\section*{Question}

\textbf{How does the silt density index follow from the cake-filtration law?}

I am modelling reclaim water that carries traces of alumina polishing slurry and is to be fed back to an ultrapure water plant. In my silt density test the water is driven through a fresh membrane, without cross flow, at a constant pressure difference $\Delta p=207$~kPa. I time the first $V_0=500$~mL of filtrate, let the filter run on, and time a second sample of the same volume starting at $T=15$~min. If the two samples take times $t_i$ and $t_f$, the index is defined as
\begin{equation}\label{eq:def}
\mathrm{SDI}=\frac{100}{T/\mathrm{min}}\left(1-\frac{t_i}{t_f}\right).
\end{equation}
For cake filtration at constant pressure I have the law
\begin{equation}\label{eq:law}
t(V)=aV+bV^2 ,
\end{equation}
where $V$ is the filtrate volume collected up to time $t$. How do I get the index from $a$ and $b$? I would like to see it once from this law and once from the flow through the deposit, so that I can tell which step rests on which assumption. And does twice as much alumina give twice the index?

\section*{Answer}

The index is
\begin{equation}\label{eq:result}
\boxed{\;\mathrm{SDI}=\frac{100}{T/\mathrm{min}}\left[1-\frac{a+bV_0}{\sqrt{a^2+4bT}+bV_0}\right]\;}
\end{equation}
The first derivation below obtains it from \eqref{eq:law} by algebra, with volume as the independent variable. The second does not use \eqref{eq:law}: it solves a moving-boundary problem for the cake, with time as the independent variable. In that model the index is proportional to the alumina concentration in the dilute limit, but at higher concentration it passes through a maximum, provided $T/(aV_0)>(3+\sqrt5)/2$.

\subsection*{Conventions}

The clock and the volume count both start with the first sample, so $V=0$ at $t=0$. The flow is not interrupted, and $V$ includes the filtrate that is discarded between the samples. The time $T$ marks the \emph{start} of the second sample, measured from the \emph{start} of the first. For the two samples to be separate portions of filtrate we require $T\ge t_i$.

We take $a>0$ and $b\ge0$. The coefficient $a$ is a time per volume and $b$ is a time per volume squared, so $a$, $bV_0$ and $\sqrt{a^2+4bT}$ have the same dimension. In the prefactor of \eqref{eq:result}, $T/\mathrm{min}$ is the number of minutes. Under the square root, $T$ is a physical time and must be expressed in the time unit used for $a$ and $b$.

We call the dimensionless quantity
\begin{equation}\label{eq:P}
P=1-\frac{t_i}{t_f}
\end{equation}
the plugging fraction. The index is $P$ times the prefactor in \eqref{eq:def}, so each derivation has to supply the ratio $t_i/t_f$.

\subsection*{Derivation 1: differences along the filtration curve}

\textbf{Time between two volumes.} Take \eqref{eq:law} as given. For two volumes $V_2>V_1\ge0$, factoring the difference of squares gives
\begin{equation}\label{eq:chord}
t(V_2)-t(V_1)=(V_2-V_1)\,\bigl[a+b(V_1+V_2)\bigr].
\end{equation}
The right side is positive, so $t(V)$ is strictly increasing. It is also continuous, starts at zero and grows without bound. Hence there is one and just one volume $V_T>0$ with
\begin{equation}\label{eq:VTdef}
aV_T+bV_T^2=T .
\end{equation}
This is the volume that has passed when the second sample begins.

\textbf{The two samples.} The first sample runs from $V_1=0$ to $V_2=V_0$, and \eqref{eq:chord} gives
\begin{equation}\label{eq:ti}
t_i=V_0\,(a+bV_0).
\end{equation}
The second runs from $V_1=V_T$ to $V_2=V_T+V_0$, and the same equation gives
\begin{equation}\label{eq:tfV}
t_f=V_0\,(a+2bV_T+bV_0).
\end{equation}
Subtracting, $t_f-t_i=2bV_0V_T$: the second sample is delayed in proportion to the volume filtered before it.

\textbf{Eliminating the unknown volume.} The test prescribes $T$ rather than $V_T$. In \eqref{eq:tfV}, $V_T$ occurs in the combination $a+2bV_T$, whose square follows from \eqref{eq:VTdef}:
\begin{equation}\label{eq:square}
(a+2bV_T)^2=a^2+4b\,(aV_T+bV_T^2)=a^2+4bT .
\end{equation}
Since $a+2bV_T$ is positive, we take the positive root and obtain
\begin{equation}\label{eq:tf}
t_f=V_0\left(\sqrt{a^2+4bT}+bV_0\right).
\end{equation}
No step has divided by $b$, so this includes the case $b=0$.

\textbf{The ratio.} Dividing \eqref{eq:ti} by \eqref{eq:tf} cancels the common factor $V_0$:
\begin{equation}\label{eq:ratio}
P=1-\frac{a+bV_0}{\sqrt{a^2+4bT}+bV_0}
=\frac{\sqrt{a^2+4bT}-a}{\sqrt{a^2+4bT}+bV_0}.
\end{equation}
Inserting this in \eqref{eq:def} gives \eqref{eq:result}. In the last fraction the numerator is non-negative and smaller than the denominator. Therefore $0\le P<1$, and the index stays below the prefactor in \eqref{eq:def}, which is 6.67 for your test. It vanishes when $b=0$.

\subsection*{Derivation 2: the cake as a moving-boundary problem}

\textbf{The model.} A flat membrane of area $A$ lies at $x=0$, with $x$ increasing into the feed. A uniform cake occupies $0<x<L(t)$, with $L(0)=0$. The cake is a rigid porous continuum of permeability $k$ and solids volume fraction $\phi_c$. The feed has a constant solids volume fraction $\phi_f<\phi_c$; for a mass concentration $c$ of particles of density $\rho_s$, $\phi_f=c/\rho_s$. The particles travel with the liquid until they reach the cake, where all of them stay.

Liquid and particles are incompressible, and the liquid has a constant viscosity $\mu$. Inertia and gravity are left out. Let $J(t)$ be the volume flux towards the membrane, counted positive, so that the filtrate flow rate is $Q=AJ$. Pressure is measured from the filtrate side and equals $\Delta p$ throughout the feed.

\textbf{The pressure field.} The solids in the cake are at rest, so the liquid carries the whole flux there. Volume conservation makes $J$ independent of $x$. Darcy's law for creeping flow, with the flow directed towards decreasing $x$, reads
\begin{equation}\label{eq:darcy}
J=\frac{k}{\mu}\,\frac{\partial p}{\partial x},
\qquad 0<x<L .
\end{equation}
The membrane has a constant hydraulic resistance $R_m$, of dimension inverse length, defined by the pressure drop across it: $p(0,t)=\mu R_mJ$. Integrating \eqref{eq:darcy} from this boundary value gives
\begin{equation}\label{eq:pressure}
p(x,t)=\mu J(t)\left(R_m+\frac{x}{k}\right).
\end{equation}
The other boundary condition, $p(L,t)=\Delta p$, then fixes the flux:
\begin{equation}\label{eq:flux}
\frac{1}{J}=\frac{\mu}{\Delta p}\left(R_m+\frac{L}{k}\right).
\end{equation}

\textbf{The motion of the cake surface.} Particles move towards the membrane at speed $J$, while the surface advances to meet them at speed $\dot L=dL/dt$. Solid volume therefore crosses the surface at a rate $\phi_f(J+\dot L)$ per unit area. It is stored in new cake at the rate $\phi_c\dot L$. Equating the two rates gives
\begin{equation}\label{eq:front}
\dot L=\chi J,
\qquad
\chi=\frac{\phi_f}{\phi_c-\phi_f}.
\end{equation}
Thus $\chi$ is the volume of cake formed per volume of filtrate.

\textbf{An equation for the flow rate.} Differentiate \eqref{eq:flux} with respect to time at constant $\Delta p$ and insert \eqref{eq:front}:
\begin{equation}
-\frac{\dot J}{J^2}=\frac{\mu}{k\,\Delta p}\,\dot L
=\frac{\mu\chi}{k\,\Delta p}\,J .
\end{equation}
The thickness has dropped out. Within this derivation, \emph{define} two constants by
\begin{equation}\label{eq:ab}
a=\frac{\mu R_m}{A\,\Delta p},
\qquad
b=\frac{1}{2}\,\frac{\mu\chi}{kA^2\Delta p}.
\end{equation}
With $J=Q/A$, and with \eqref{eq:flux} at $L=0$ as the initial condition, we have
\begin{equation}\label{eq:ode}
\frac{dQ}{dt}=-2b\,Q^3,
\qquad
Q(0)=\frac1a .
\end{equation}
It follows that $d(Q^{-2})/dt=-2Q^{-3}\,dQ/dt=4b$. The inverse square of the flow rate grows linearly in time from the value $a^2$, so
\begin{equation}\label{eq:Q}
Q(t)=\frac{1}{\sqrt{a^2+4bt}} .
\end{equation}
Putting this back into \eqref{eq:flux} gives the cake thickness,
\begin{equation}\label{eq:L}
L(t)=kR_m\left(\sqrt{1+\frac{4bt}{a^2}}-1\right),
\end{equation}
where $kR_m$ is the thickness at which the cake has the same resistance as the membrane.

\textbf{Filling a vessel.} A vessel placed under the outlet at time $\tau$ is full after a duration $D(\tau)$ determined by
\begin{equation}\label{eq:window}
V_0=\int_\tau^{\tau+D}Q(t)\,dt
=\frac{\sqrt{a^2+4b(\tau+D)}-\sqrt{a^2+4b\tau}}{2b},
\end{equation}
for $b>0$. Isolate the first square root and square both sides, which are positive:
\begin{equation}
a^2+4b(\tau+D)=a^2+4b\tau+4bV_0\sqrt{a^2+4b\tau}+4b^2V_0^2 .
\end{equation}
Cancelling $a^2+4b\tau$ and dividing by $4b$ leaves
\begin{equation}\label{eq:D}
D(\tau)=V_0\left(\sqrt{a^2+4b\tau}+bV_0\right).
\end{equation}
For $b=0$ the flow rate is the constant $1/a$ and the duration is $aV_0$, so \eqref{eq:D} covers that case too. The two samples start at $\tau=0$ and $\tau=T$, whence
\begin{equation}
\frac{t_i}{t_f}=\frac{D(0)}{D(T)}=\frac{a+bV_0}{\sqrt{a^2+4bT}+bV_0}.
\end{equation}
Inserting this in \eqref{eq:def} gives \eqref{eq:result} again.

\textbf{Identifying the constants.} Equation \eqref{eq:D} holds for a vessel of any size. For a vessel of volume $V$ placed at $\tau=0$, it gives the filling time $aV+bV^2$. The constants defined in \eqref{eq:ab} are therefore the coefficients of \eqref{eq:law}, and the filtration law is a consequence of this model.

\subsection*{What each route assumes}

\textbf{Both routes} use the definition \eqref{eq:def}, two samples of equal volume, and one uninterrupted run with the same $a$ and $b$ from $t=0$ to $t=T+t_f$. The condition $T\ge t_i$ enters neither calculation; it ensures that the two samples can be collected one after the other.

Both also refer $a$ to the moment at which the clock starts. If a volume $V_p$ of the same water has passed through the filter beforehand, \eqref{eq:chord} gives the time for a further volume $V$ as
\begin{equation}\label{eq:prerun}
t(V_p+V)-t(V_p)=(a+2bV_p)\,V+bV^2 .
\end{equation}
In the second route the run then starts with a cake of thickness $\chi V_p/A$, and \eqref{eq:flux} gives $1/Q(0)=a+2bV_p$. Either way, \eqref{eq:result} holds with $a$ replaced by $a+2bV_p$.

\textbf{The first route} assumes the form of the curve $t(V)$ and no mechanism. Consider a filter that builds no cake, but whose resistance grows as $R_m+\sigma V$, with constant $\sigma$, through deposition inside its pores. At constant pressure it obeys
\begin{equation}
\frac{dt}{dV}=\frac{\mu\,(R_m+\sigma V)}{A\,\Delta p},
\end{equation}
which integrates to \eqref{eq:law} with $b=\frac{1}{2}\mu\sigma/(A\,\Delta p)$. The first derivation applies to this filter unchanged.

Moreover, that derivation evaluates the curve at just four volumes: $0$, $V_0$, $V_T$ and $V_T+V_0$. The altered curve
\begin{equation}\label{eq:altered}
\tilde t(V)=aV+bV^2+\eta\,V(V-V_0)(V-V_T)(V-V_T-V_0)
\end{equation}
passes through the same four points. For sufficiently small $|\eta|$ it is still increasing over the run, because the parabola has slope at least $a$ and the added term has bounded slope there. It gives the same $t_i$, $t_f$ and index. Agreement of a reading with \eqref{eq:result} therefore proves neither the parabolic law nor the presence of a cake.

\textbf{The second route} assumes a mechanism, and each premise has a definite place:
\begin{itemize}
\item One-dimensional creeping flow of an incompressible liquid through a uniform continuum gives \eqref{eq:darcy} with a flux independent of $x$.
\item A rigid cake has $k$ and $\phi_c$ independent of pressure, position and age. This gives the linear profile \eqref{eq:pressure}.
\item Complete retention at the cake surface, with particles that move with the liquid and are not swept away, gives \eqref{eq:front}. A constant feed concentration makes $\chi$ constant.
\item Constant $\Delta p$, $\mu$ and $R_m$ leave $L$ as the single time-dependent quantity on the right of \eqref{eq:flux}, which gives \eqref{eq:ode}. A constant $R_m$ means that particles do not block the pores of the membrane.
\item An initially clean membrane gives $Q(0)=1/a$ with $a$ as in \eqref{eq:ab}.
\end{itemize}
These premises imply the premise of the first route, while the pore-deposition example shows that the converse fails. In return for the stronger premises, the second route supplies \eqref{eq:ab}, which connects the index to the concentration.

\subsection*{Does twice the alumina give twice the index?}

In \eqref{eq:ab}, $a$ is independent of concentration and $b$ increases with it. Introduce
\begin{equation}
\beta=\frac{bV_0}{a},\qquad
\theta=\frac{T}{aV_0},\qquad
y=\sqrt{1+4\beta\theta}-1 .
\end{equation}
By \eqref{eq:L}, $y=L(T)/(kR_m)$ is the ratio of cake resistance to membrane resistance at the start of the second sample. At fixed $\theta$ it increases with concentration. The condition $T\ge t_i$ becomes $1+\beta\le\theta$, and \eqref{eq:ratio} becomes
\begin{equation}\label{eq:Py}
P=\frac{y}{1+y+\beta}.
\end{equation}
As $\beta\to0$ at fixed $\theta$, $P=2\beta\theta+O(\beta^2)$, with $2\beta\theta=2bT/a^2$. Since $\chi$ is proportional to $c$ to first order, doubling the concentration doubles the index in this limit.

For general $\beta>0$, substitute $\beta=y(y+2)/(4\theta)$ in \eqref{eq:Py} and invert:
\begin{equation}\label{eq:invP}
\frac1P=1+\frac{1}{2\theta}+\frac1y+\frac{y}{4\theta}
=1+\frac{1}{2\theta}+\frac{1}{\sqrt\theta}
+\frac{\bigl(y-2\sqrt\theta\bigr)^2}{4\theta y}.
\end{equation}
The last term is non-negative and vanishes at $y=2\sqrt\theta$. As a function of $\beta>0$, the expression \eqref{eq:Py} thus has a maximum,
\begin{equation}\label{eq:max}
P_{\max}=\frac{2\theta}{2\theta+2\sqrt\theta+1}
\qquad\text{at}\qquad
\beta=1+\frac{1}{\sqrt\theta}.
\end{equation}
It lies inside the admissible range $1+\beta\le\theta$ when $\theta>2+1/\sqrt\theta$, that is, when $\theta>(3+\sqrt5)/2$, as in the example below. Beyond the maximum, added solids lengthen the first sample by a larger factor than the second. The first form of \eqref{eq:invP} is also unchanged under $y\to4\theta/y$, so two different concentrations can give the same index.

For numbers, take your test conditions and a model of the alumina-bearing water in which all of the following parameters are assumed: $A=14\ \mathrm{cm^2}$, $\mu=1$~mPa\,s, $R_m=10\ \mathrm{nm^{-1}}$, $k=100\ \mathrm{nm^2}$, $\phi_c=0.6$ and $\rho_s=4\ \mathrm{g/cm^3}$. The results belong to this model. They are $a=34.5$~s/L, a sample time for particle-free water of $aV_0=17.3$~s, and $\theta=52.2$. Equations \eqref{eq:ab}, \eqref{eq:ti}, \eqref{eq:tf} and \eqref{eq:result} then give the following values, with $t_i<T$ in every row.

\begin{center}
\begin{tabular}{ccccc}
\hline
$c$ (mg/L) & $b$ ($\mathrm{s/L^2}$) & $t_i$ (s) & $t_f$ (s) & SDI\\
\hline
0.01 & 0.0513 & 17.3 & 18.6 & 0.46\\
0.1 & 0.513 & 17.4 & 27.7 & 2.48\\
1 & 5.13 & 18.5 & 71.4 & 4.94\\
2 & 10.3 & 19.8 & 100 & 5.35\\
10 & 51.3 & 30.1 & 229 & 5.79\\
100 & 514 & 146 & 808 & 5.47\\
\hline
\end{tabular}
\end{center}

At 1~mg/L, a volume $V_T=10.3$~L has passed when the second sample starts, and the cake is 3.07~$\mu$m thick. Doubling this concentration multiplies the index by 1.08. Doubling the membrane resistance instead, with the water unchanged, lowers the index from 4.94 to 3.59. The index thus characterises water and membrane together.

The maximum \eqref{eq:max} is an index of 5.81, reached at 15.3~mg/L. The partner of 1~mg/L under $y\to4\theta/y$ is 307~mg/L. It gives the same index, 4.94, with $t_i=6.86$~min and $t_f=26.4$~min, so it too satisfies $t_i<T$.

The concentration $c$ runs along the logarithmic axis of the figure, which shows the index \eqref{eq:result} for $R_m=10\ \mathrm{nm^{-1}}$ and for twice that resistance, with all other parameters as above. The first curve rises to a broad maximum at 15.3~mg/L and then falls, so it meets the horizontal line at an index of 4.94 twice, at 1~mg/L and at 307~mg/L. With the doubled resistance the index is lower at every concentration, and its maximum lies at a higher one.

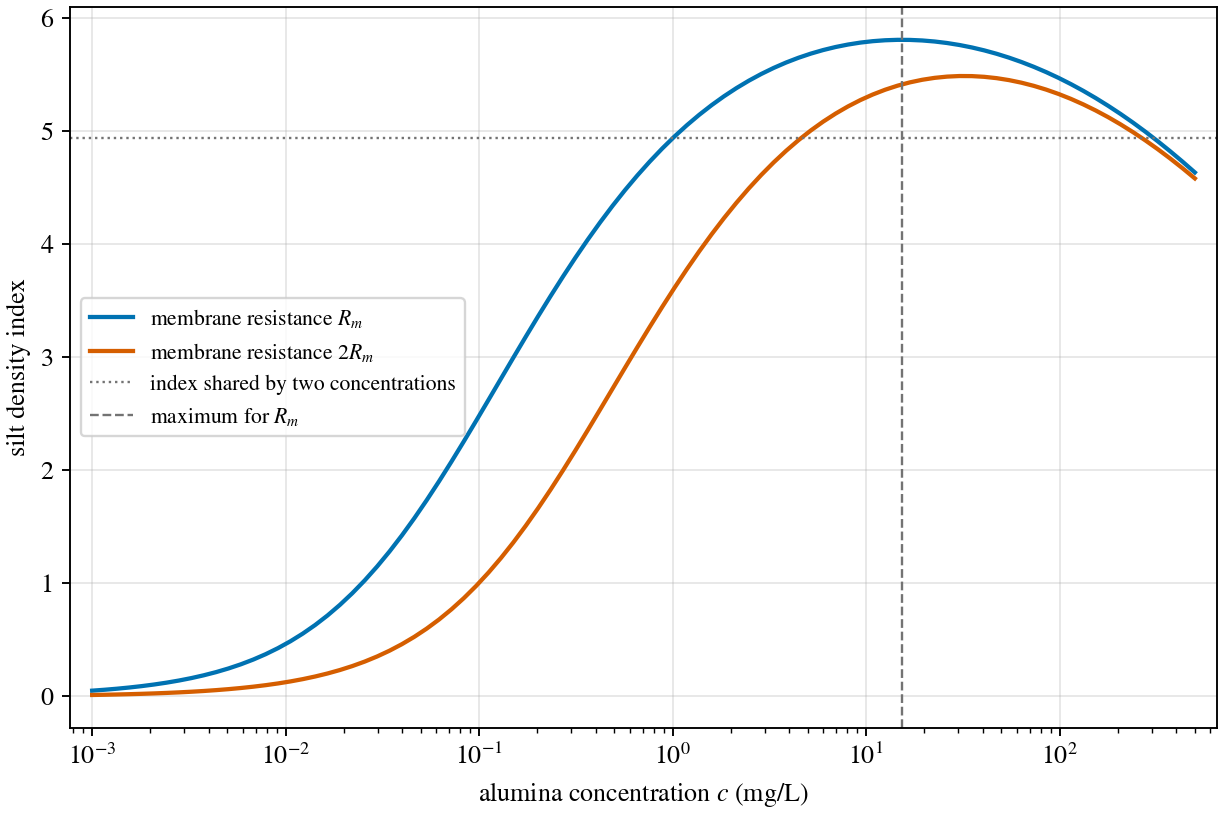

The two sample times, kept separately, remove this ambiguity. Equations \eqref{eq:ti} and \eqref{eq:tf} give $t_i-bV_0^2=aV_0$ and $t_f-bV_0^2=V_0\sqrt{a^2+4bT}$. The difference of their squares is
\begin{equation}
t_f^2-t_i^2-2bV_0^2(t_f-t_i)=4bTV_0^2 ,
\end{equation}
which is linear in $b$. Hence
\begin{equation}\label{eq:inverse}
b=\frac{t_f^2-t_i^2}{4\bigl[T+(t_f-t_i)/2\bigr]V_0^2},
\qquad
a=\frac{t_i}{V_0}-bV_0 .
\end{equation}
Under the premise of the first route, $t_i$ and $t_f$ determine $a$ and $b$ uniquely. Under the premises of the second, with the cake and test parameters known, \eqref{eq:ab} then gives $\chi$, and the alumina concentration is $c=\rho_s\phi_c\,\chi/(1+\chi)$.